\section*{Heisenberg spin exchange: from EPR line widths to encounter parameters}

Radicals that meet in solution can swap their electron spin states. This page derives how the swapping broadens the hyperfine lines of a dilute solution and merges them into one line in a concentrated one. It then works backwards from a set of line widths to the encounter rate constant and the strength of the coupling, with their uncertainties. The sample is a model radical standing in for DPPH in benzene. Its properties are assumptions, the readings are made up for the exercise, and the results belong to the model.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each radical has electron spin $1/2$ and two equivalent nuclei of spin $1$. Their total projection $m=-2,\dots,2$ puts the resonance at the offset $ma$ from the centre of the spectrum, with $a>0$. Counting nuclear states gives the weights $p_m=(1,2,3,2,1)/9$.
\item Offsets, couplings and widths are angular frequencies, and widths are half widths at half maximum. Division by $\gamma=g\mu_B/\hbar$ turns them into field intervals, with an assumed $g=2$.
\item All broadening other than exchange is a Lorentzian background width $\Gamma_b$. In a given solvent it is the same for every line and every concentration $C$.
\item A radical meets uncorrelated partners, one at a time, at the rate $k_DC$. During an encounter the pair has the coupling $\hbar J\,\mathbf S_1\cdot\mathbf S_2$ and the nuclear states stay fixed. The durations are exponentially distributed with mean $t_c$. We take $k_DCt_c\ll1$ and $at_c\ll1$, and treat an encounter as instantaneous on the time scale of the spectrum.
\item We work to first order in the electron spin polarisation, without microwave saturation.
\end{enumerate}

The unknowns are $a$, $\Gamma_b$, $k_D$ and the dimensionless strength $x=|J|t_c$.

\subsection*{The exchange rate}

Let $\mathcal P$ be the operator that swaps the two spins. Since $\mathbf S_1\cdot\mathbf S_2=\mathcal P/2-1/4$ and $\mathcal P^2=1$, an encounter of duration $t$ has the propagator
\begin{equation}
U=e^{iJt/4}\left[\cos\frac{Jt}{2}-i\,\mathcal P\sin\frac{Jt}{2}\right].
\end{equation}
It changes the polarisation vector $\mathbf s_1$ into $\mathbf s_1\cos^2(Jt/2)+\mathbf s_2\sin^2(Jt/2)$, plus a term proportional to $\mathbf s_1\times\mathbf s_2$ that premise 5 removes. Averaging over durations gives the exchange probability
\begin{equation}
p_{\rm ex}=\int_0^\infty\frac{dt}{t_c}\,e^{-t/t_c}\sin^2\frac{Jt}{2}
=\frac12\,\frac{x^2}{1+x^2}.
\label{eq:prob}
\end{equation}
Each spin therefore exchanges at the rate
\begin{equation}
w=kC,\qquad k=p_{\rm ex}k_D .
\label{eq:rate}
\end{equation}

\subsection*{The spectrum}

Let $G_m$ be the contribution of class $m$ to the complex transverse polarisation, in the frame rotating at the centre frequency, and let $G=\sum_mG_m$. An exchange replaces the polarisation of a spin by that of a random partner, whose mean is $G$. Hence
\begin{equation}
\frac{dG_m}{dt}=(ima-\Gamma_b)\,G_m-w\,(G_m-p_mG).
\end{equation}
In linear response the absorption at offset $\omega$ is proportional to the real part of $\tilde G=\int_0^\infty e^{-i\omega t}G\,dt$, with $G_m(0)=p_m$. Put $z=i\omega+\Gamma_b+w$. The transformed equation is $(z-ima)\tilde G_m=p_m(1+w\tilde G)$, and summing over $m$ gives
\begin{equation}
\tilde G=\frac{\phi(z)}{1-w\phi(z)},\qquad
\phi(z)=\sum_m\frac{p_m}{z-ima}.
\end{equation}
The poles are the five roots of
\begin{equation}
w\,\phi(z)=1 .
\label{eq:secular}
\end{equation}
A simple root contributes $\mathrm{Re}\{\mathcal A/[\Gamma+i(\omega-\Omega)]\}$ to the absorption, where
\begin{equation}
\Omega=\mathrm{Im}\,z,\qquad \Gamma=\Gamma_b+w-\mathrm{Re}\,z,\qquad
\mathcal A=-\frac{1}{w^2\phi'(z)} .
\end{equation}
A complex $\mathcal A$ mixes a dispersion shape into the Lorentzian. On this page ``position'' and ``width'' mean the parameters $\Omega$ and $\Gamma$ of a fit that includes this admixture.

\paragraph{Slow exchange, $w\ll a$.}
For the root near $ima$, write Eq.~\eqref{eq:secular} as
\begin{equation}
z-ima=wp_m+w\,(z-ima)\sum_{n\ne m}\frac{p_n}{z-ina}.
\end{equation}
The first approximation is $z-ima=wp_m$. Inserting it on the right adds an imaginary term of second order in $w$, so that
\begin{align}
\Gamma_m&=\Gamma_b+w\,(1-p_m)+O(w^3/a^2),\label{eq:slow}\\
\Omega_m&=ma-\frac{w^2}{a}\,p_m\sum_{n\ne m}\frac{p_n}{m-n}+O(w^4/a^3).
\end{align}
The factor $1-p_m$ is the chance that the partner belongs to another class, so the weak outer lines broaden most. The central line stays in place. The lines $m=\pm1$ move inward by $(20/243)\,w^2/a$ and the lines $m=\pm2$ by $(53/972)\,w^2/a$. The field separation $D$ of the outermost lines thus obeys
\begin{equation}
\gamma D=4a-\frac{53}{486}\,\frac{w^2}{a}.
\label{eq:sep}
\end{equation}

\paragraph{Fast exchange, $w\gg a$.}
The odd moments of the pattern vanish, and the first two even ones are $M_2=\sum_mp_m(ma)^2=4a^2/3$ and $M_4=\sum_mp_m(ma)^4=4a^4$. For large $z$, Eq.~\eqref{eq:secular} becomes $z=w(1-M_2/z^2+M_4/z^4-\dots)$. Iteration from $z=w$ gives a real root, that is, a line at the centre, with
\begin{equation}
\Gamma-\Gamma_b=\frac{M_2}{w}+\frac{2M_2^2-M_4}{w^3}+\dots
=\frac{4a^2}{3w}\left(1-\frac{a^2}{3w^2}+\dots\right).
\label{eq:fast}
\end{equation}
Here $\phi'\simeq-1/w^2$, so $\mathcal A\to1$. The other four roots approach the zeros of $\phi$, which lie on the imaginary axis between its poles. Their widths grow as $w$ and their amplitudes fall as $a^2/w^2$. One line remains, and it narrows as the concentration rises.

\subsection*{The data}

Equation~\eqref{eq:secular} contains $k_D$ and $x$ through the single product $k$, so separating them takes a second condition. We use a reference solvent A and a solvent B whose viscosity is $r=3$ times as large at the same temperature. We assume that $k_D$ is inversely proportional to the viscosity, that $t_c$ is proportional to it, and that $J$ and $a$ are unchanged. From here on $k_D$, $t_c$ and $x$ refer to solvent A.

The made-up readings below are rounded to the last digit shown. Widths are given as $y=\Gamma/\gamma$, with one reading for each pair $\pm m$. Every reading has an independent standard error $\sigma=0.002$ mT, while $C$ and $r$ are taken as free of error. The dilute samples show five lines:

\begin{center}
\begin{tabular}{cccccc}
\hline
Solvent & $C$ (mol/L) & $y_0$ (mT) & $y_{\pm1}$ (mT) & $y_{\pm2}$ (mT) & $D$ (mT)\\
\hline
A & $C_1=0.002$ & 0.086 & 0.087 & 0.093 & 5.601\\
A & $C_2=0.012$ & 0.206 & 0.234 & 0.256 & 5.596\\
B & $C_1=0.002$ & 0.087 & 0.092 & 0.091 & --\\
B & $C_2=0.012$ & 0.154 & 0.164 & 0.179 & --\\
\hline
\end{tabular}
\end{center}

Two concentrated samples in solvent A show a single line. Its width is $0.409$ mT at $C_3=0.4$ mol/L and $0.238$ mT at $C_4=0.8$ mol/L.

\subsection*{Step 1: the dilute samples}

With $u=C(1-p_m)$, Eq.~\eqref{eq:slow} puts the six widths of one solvent on the straight line $y=y_b+(k/\gamma)u$, where $y_b=\Gamma_b/\gamma$. Let a bar denote the mean over the six points, and let $S=\sum_i(u_i-\bar u)^2$. Least squares gives
\begin{equation}
k=\frac{\gamma}{S}\sum_i(u_i-\bar u)\,y_i,\qquad y_b=\bar y-\frac{k}{\gamma}\,\bar u .
\end{equation}
Both estimates are linear in the independent readings, so their variances are $\sigma^2$ times the sums of the squared coefficients:
\begin{equation}
\sigma_k=\frac{\gamma\sigma}{\sqrt S},\qquad
\sigma_{y_b}=\sigma\sqrt{\frac16+\frac{\bar u^2}{S}} .
\end{equation}
For solvent A we find the slow-exchange estimate $k_s=3.243\pm0.036$ L\,mol$^{-1}$\,ns$^{-1}$ and $y_b=0.0599\pm0.0014$ mT. Solvent B gives $k_B=1.709\pm0.036$ L\,mol$^{-1}$\,ns$^{-1}$ and $y_b=0.0749\pm0.0014$ mT. The sums of squared residuals divided by $\sigma^2$ are $2.8$ and $2.7$, each with four degrees of freedom.

Equation~\eqref{eq:sep} is a quadratic for $a$. At $C_1$, with $w=k_sC_1$, its positive root is $a/\gamma=1.4003\pm0.0005$ mT. The error is $\sigma_a=\gamma\sigma/4$ to leading order in $w/a$, and at that order it is independent of the errors in the widths.

The same equation predicts that $D$ contracts by $0.0037$ mT between $C_1$ and $C_2$. The readings give $0.005\pm0.003$ mT, in agreement. The contraction is proportional to $k^2$, so a value of $k$ drawn from it would have half its relative error. At the predicted size this is $38$\,\%, against $1.1$\,\% from the widths. We therefore keep the shift as a check and take $k$ from the widths.

\subsection*{Step 2: the collapsed line}

The difference $\Delta=y(C_3)-y(C_4)$ is free of the background. The leading term of Eq.~\eqref{eq:fast} gives the estimate
\begin{equation}
k^{(0)}=\frac{4a^2}{3\gamma\Delta}\left(\frac1{C_3}-\frac1{C_4}\right).
\end{equation}
The next term, taken to first order, corrects it to
\begin{equation}
k_f=k^{(0)}(1-\epsilon),\qquad
\epsilon=\frac13\left(\frac{a}{k^{(0)}}\right)^2
\left(\frac1{C_3^2}+\frac1{C_3C_4}+\frac1{C_4^2}\right).
\end{equation}
To leading order $\delta\ln k_f=2\,\delta\ln a-\delta\ln\Delta$, and $\Delta$ has the variance $2\sigma^2$. Thus
\begin{equation}
\left(\frac{\sigma_f}{k_f}\right)^2=\frac{4\sigma_a^2}{a^2}+\frac{2\sigma^2}{\Delta^2}.
\end{equation}
The correction $\epsilon=2.0$\,\% is larger than the statistical error of $1.7$\,\%, so we retain it. The result is $k_f=3.295\pm0.055$ L\,mol$^{-1}$\,ns$^{-1}$.

The estimates $k_s$ and $k_f$ differ by $0.80$ times the standard error $(\sigma_k^2+\sigma_f^2)^{1/2}$ of their difference. One rate constant thus accounts for both the broadening and the narrowing. Weighting the two by their inverse variances gives
\begin{equation}
k_A=\sigma_A^2\left(\frac{k_s}{\sigma_k^2}+\frac{k_f}{\sigma_f^2}\right),\qquad
\frac1{\sigma_A^2}=\frac1{\sigma_k^2}+\frac1{\sigma_f^2},
\end{equation}
that is, $k_A=3.259\pm0.030$ L\,mol$^{-1}$\,ns$^{-1}$.

We can now check the expansions. In solvent A the ratio $w/a$ is $0.16$ at $C_2$ and $5.3$ at $C_3$, the two samples nearest the crossover. Numerical roots of Eq.~\eqref{eq:secular} differ from the widths of Eq.~\eqref{eq:slow} by at most $0.0003$ mT at $C_2$, and from the two terms of Eq.~\eqref{eq:fast} by $0.0002$ mT at $C_3$. Both differences are below $\sigma/4$.

The width of the central line in solvent A rises with concentration, peaks a little above $C=0.076$ mol/L, where $w=a$, and then falls as exchange narrows the merged line. The plot compares the width from the real root of Eq.~\eqref{eq:secular} with the slow-exchange form $y_b+2w/(3\gamma)$ and the leading fast-exchange form $y_b+4a^2/(3\gamma w)$, all for $k=k_A$, $a/\gamma=1.40$ mT and $y_b=0.0599$ mT. Both forms overshoot near the peak, but the four readings lie well to either side of it, where one or the other is close to the full result.

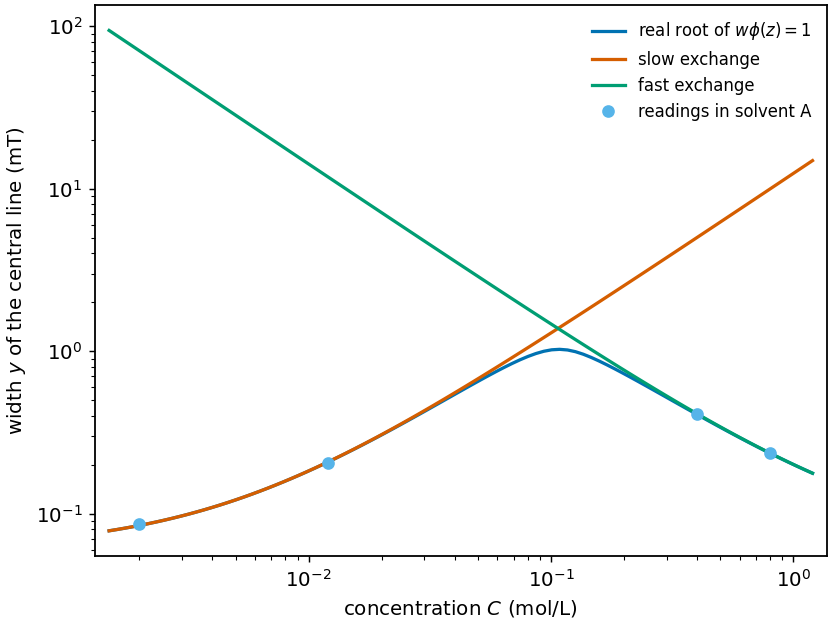

\subsection*{Step 3: encounter rate and coupling strength}

In solvent B, $k_D$ becomes $k_D/r$ and $x$ becomes $rx$. Equations~\eqref{eq:prob} and \eqref{eq:rate} then give
\begin{equation}
R\equiv\frac{k_B}{k_A}=\frac{r\,(1+x^2)}{1+r^2x^2}.
\label{eq:ratio}
\end{equation}
This ratio falls monotonically from $r$ at $x=0$ to $1/r$ as $x\to\infty$. For $1/r<R<r$ there is therefore one solution,
\begin{equation}
x^2=\frac{r-R}{r\,(rR-1)},\qquad
k_D=\frac{2\,(r^2-1)\,k_B}{r-R},\qquad
p_{\rm ex}=\frac{k_A}{k_D}.
\label{eq:inverse}
\end{equation}
The data give $R=0.524$, which lies inside the interval.

\subsection*{Step 4: how the errors carry through}

The relative errors $e_A=\sigma_A/k_A=0.93$\,\% and $e_B=\sigma_k/k_B=2.1$\,\% are independent, so $R$ has the relative error $e_R=(e_A^2+e_B^2)^{1/2}=2.3$\,\%. Logarithmic differentiation of Eqs.~\eqref{eq:ratio} and \eqref{eq:inverse} yields
\begin{align}
\delta\ln x&=-K\,\delta\ln R, & K&=\frac{(1+x^2)(1+r^2x^2)}{2\,(r^2-1)\,x^2},\\
\delta\ln k_D&=(1+b)\,\delta\ln k_B-b\,\delta\ln k_A, & b&=\frac{R}{r-R},
\end{align}
and hence $\delta\ln p_{\rm ex}=-(1+b)\,\delta\ln R$. Squaring and averaging gives, to first order in the errors,
\begin{equation}
\frac{\sigma_x}{x}=Ke_R,\qquad
\frac{\sigma_{k_D}}{k_D}=\sqrt{(1+b)^2e_B^2+b^2e_A^2},\qquad
\frac{\sigma_p}{p_{\rm ex}}=(1+b)\,e_R .
\end{equation}
With $K=1.48$ and $b=0.212$, the parameters of the model in solvent A are
\begin{align}
|J|t_c&=1.20\pm0.04,\\
k_D&=(11.0\pm0.3)\ \mathrm{L\,mol^{-1}\,ns^{-1}},\\
p_{\rm ex}&=0.295\pm0.008.
\end{align}
The errors of $\ln x$ and $\ln k_D$ have the covariance $-K[(1+b)e_B^2+be_A^2]$, which corresponds to a correlation coefficient of $-0.94$. Within the errors, more frequent encounters can be traded against weaker ones.

The numerator of $K$ divided by $x^2$ is $x^{-2}+1+r^2+r^2x^2$. The amplification is therefore smallest at $x^2=1/r$, where $K=(r+1)/[2(r-1)]$. It grows as $x^2$ for strong encounters, because $p_{\rm ex}$ saturates at $1/2$ in both solvents. It grows as $x^{-2}$ for weak ones, because both rate constants then measure the same product $k_Dx^2$.

A calibration error common to all concentrations acts differently. If every $C$ is overstated by the same factor, $k_A$, $k_B$ and $k_D$ come out too small by that factor, while $R$, $x$ and $p_{\rm ex}$ are unaffected.

Finally, $J$ and $t_c$ enter Eq.~\eqref{eq:prob} through $J^2t_c^2$, so the data fix neither the sign of $J$ nor the two factors separately. Of the conditions in premise 4, the tightest is that of separate encounters in the most concentrated sample. The inferred values hold for models with $t_c\ll1/(k_DC_4)=0.11$ ns.